\section*{Entropic repulsion of non-crossing steps on a model vicinal (001) surface}

Steps that cannot cross repel each other even when no interaction energy acts between them. Each step restricts the wandering of its neighbours, and closer spacing costs more free energy. This page derives the cost by mapping the steps to free fermions and evaluates it for a model of vicinal Cu(001).

\subsection*{Problem}

A model of vicinal Cu(001) carries parallel steps with these data:
\begin{itemize}
\item temperature $T=400$ K;
\item mean step spacing $L=2$ nm, measured in the terrace plane and perpendicular to the mean step direction;
\item step stiffness $B=2$ eV/nm, an assumed value.
\end{itemize}
All numerical results therefore belong to the model. The steps have zero width, no overhangs and no energetic interaction. Their slopes are small enough for a quadratic step energy, and they may not cross.

\begin{enumerate}
\item Derive the free energy $f$ that the non-crossing constraint adds per step and per unit step length, relative to isolated steps. Evaluate it.
\item Over what length of one step does this addition amount to $k_BT$?
\item What force per unit step length must a side wall exert to hold the array at its width?
\item The same steps are divided equally between two wide blocks, with mean spacings 1.5 nm and 2.5 nm and a fixed wall between them. How much free energy does this add per 1000 nm of step, averaged over the steps?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{1. Free energy of the array}

\textbf{From step paths to a diffusion equation.} Let $y$ run along the mean step direction and $x$ across the steps. Step $i$ follows the path $x_i(y)$. With the stiffness convention used here, $N$ steps of projected length $Y$ have the wandering energy
\begin{equation}
H=\sum_{i=1}^{N}\int_0^Y \frac{B}{2}\left(\frac{dx_i}{dy}\right)^2 dy .
\end{equation}
A short piece of step that advances by $\Delta y$ and shifts by $\Delta x$ has a Boltzmann weight proportional to $\exp[-B\,\Delta x^2/(2k_BT\,\Delta y)]$. Normalise this weight so that its integral over $\Delta x$ is 1:
\begin{equation}
G(\Delta x,\Delta y)=\sqrt{\frac{B}{2\pi k_BT\,\Delta y}}\;
\exp\left(-\frac{B\,\Delta x^2}{2k_BT\,\Delta y}\right).
\end{equation}
An isolated step then has total weight 1 and free energy zero, which sets the reference for $f$. The function $G$ is the kernel of a diffusion equation with coefficient $k_BT/(2B)$.

Place the $N$ steps between hard walls at $x=0$ and $x=W=NL$. Let $Z(x_1,\dots,x_N;y)$ be the summed weight of all allowed configurations that end at the positions $x_i$. It obeys
\begin{equation}
\frac{\partial Z}{\partial y}=\frac{k_BT}{2B}\sum_{i=1}^{N}\frac{\partial^2 Z}{\partial x_i^2},
\qquad 0<x_1<\dots<x_N<W .
\end{equation}
Configurations that touch a wall or a neighbouring step are removed, so $Z=0$ on the boundary of this region.

\textbf{From diffusion to fermions.} Insert $Z=\psi\,e^{-\lambda y}$ and multiply by $k_BT$:
\begin{equation}
-\frac{(k_BT)^2}{2B}\sum_{i=1}^{N}\frac{\partial^2\psi}{\partial x_i^2}=k_BT\,\lambda\,\psi .
\end{equation}
This is a stationary Schr\"odinger equation for $N$ free particles, with $k_BT$ in place of $\hbar$ and $B$ in place of the mass. The condition $\psi=0$ at $x_i=x_{i+1}$ is met by a determinant of one-particle states, as for spinless fermions. With $\theta_i=\pi x_i/W$, the determinant of the $N$ lowest states is
\begin{equation}
\psi_0=\det\left[\sin(j\theta_i)\right]
=2^{N(N-1)/2}\prod_{i}\sin\theta_i\prod_{i<j}\left(\cos\theta_j-\cos\theta_i\right).
\end{equation}
The cosine decreases strictly between 0 and $\pi$, so no factor vanishes inside the ordered region. An eigenfunction without interior zeros belongs to the lowest eigenvalue of this boundary-value problem. Hence
\begin{equation}
\lambda_0=\frac{k_BT}{2B}\sum_{j=1}^{N}k_j^2,\qquad k_j=\frac{j\pi}{NL}.
\end{equation}

\textbf{Free energy per step.} For large $Y$ the total weight decays as $e^{-\lambda_0Y}$. The free energy per unit length of the array is therefore $k_BT\lambda_0$. Division by $N$ and the sum $\sum_{j=1}^N j^2=N(N+1)(2N+1)/6$ give
\begin{equation}
f_N=\frac{\pi^2(k_BT)^2}{6BL^2}\left(1+\frac1N\right)\left(1+\frac1{2N}\right).
\end{equation}
In the limit $N\to\infty$ at fixed $L$, the wall contribution drops out:
\begin{equation}
\boxed{\,f=\frac{\pi^2(k_BT)^2}{6BL^2}\,}
\end{equation}
The unit is $\mathrm{eV^2/[(eV/nm)\,nm^2]=eV/nm}$, an energy per step length.

\textbf{Numbers.} The thermal energy is $k_BT=34.5$ meV, which is 0.0345 eV. Thus
\begin{equation}
f=\frac{\pi^2\,(0.0345\ \mathrm{eV})^2}{6\,(2\ \mathrm{eV/nm})\,(2\ \mathrm{nm})^2}
=0.244\ \mathrm{meV/nm}.
\end{equation}

\subsubsection*{2. Step length for an addition of $k_BT$}

Setting $f\ell=k_BT$ gives
\begin{equation}
\ell=\frac{k_BT}{f}=\frac{6BL^2}{\pi^2k_BT}=141\ \mathrm{nm}.
\end{equation}

\subsubsection*{3. Force on a side wall}

Move one side wall at fixed $N$ and $T$. The array has free energy $Nf$ per unit length and width $NL$, so the force per unit step length is
\begin{equation}
p=-\frac{\partial(Nf)}{\partial(NL)}=-\frac{df}{dL}
=\frac{\pi^2(k_BT)^2}{3BL^3}=\frac{2f}{L}.
\end{equation}
With the values above,
\begin{equation}
p=\frac{2\,(0.244\ \mathrm{meV/nm})}{2\ \mathrm{nm}}
=0.244\ \mathrm{meV/nm^2}.
\end{equation}
An energy per area is a force per length, as required. The positive sign means that the array pushes outward and the wall must push inward. The energy $H$ contains no coupling between steps, so this repulsion comes entirely from the configurations that the constraint removes.

\subsubsection*{4. Cost of uneven spacing}

Let $L_a=1.5$ nm and $L_b=2.5$ nm. Each block holds half of the steps, and $(L_a+L_b)/2=L$, so the total width is unchanged. Both blocks are wide enough for the limit $N\to\infty$. The added free energy per step and unit length is
\begin{equation}
\Delta f=\frac{f(L_a)+f(L_b)}{2}-f(L)
=f(L)\left[\frac{L^2}{2}\left(\frac1{L_a^2}+\frac1{L_b^2}\right)-1\right].
\end{equation}
The bracket equals 0.209, which gives
\begin{equation}
\Delta f=0.0510\ \mathrm{meV/nm}.
\end{equation}
Over 1000 nm of step this amounts to 51.0 meV, or 1.48 $k_BT$. The split array has the higher free energy, so in this model the entropic repulsion opposes the division into a dense and a sparse block.

The chord lies above the curve everywhere between the two block spacings, and its height above the curve at the marked mean spacing is $\Delta f$. The curve is $f(L)$ at $T=400$ K and $B=2$ eV/nm, and the chord joins its values at $L_a=1.5$ nm and $L_b=2.5$ nm.

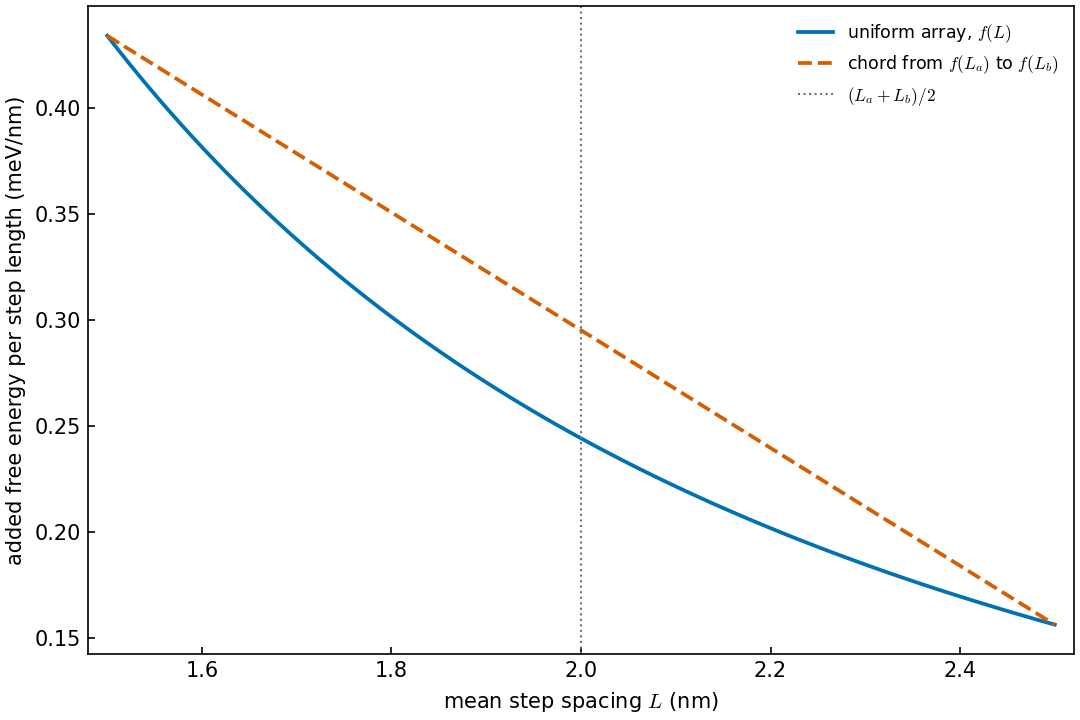

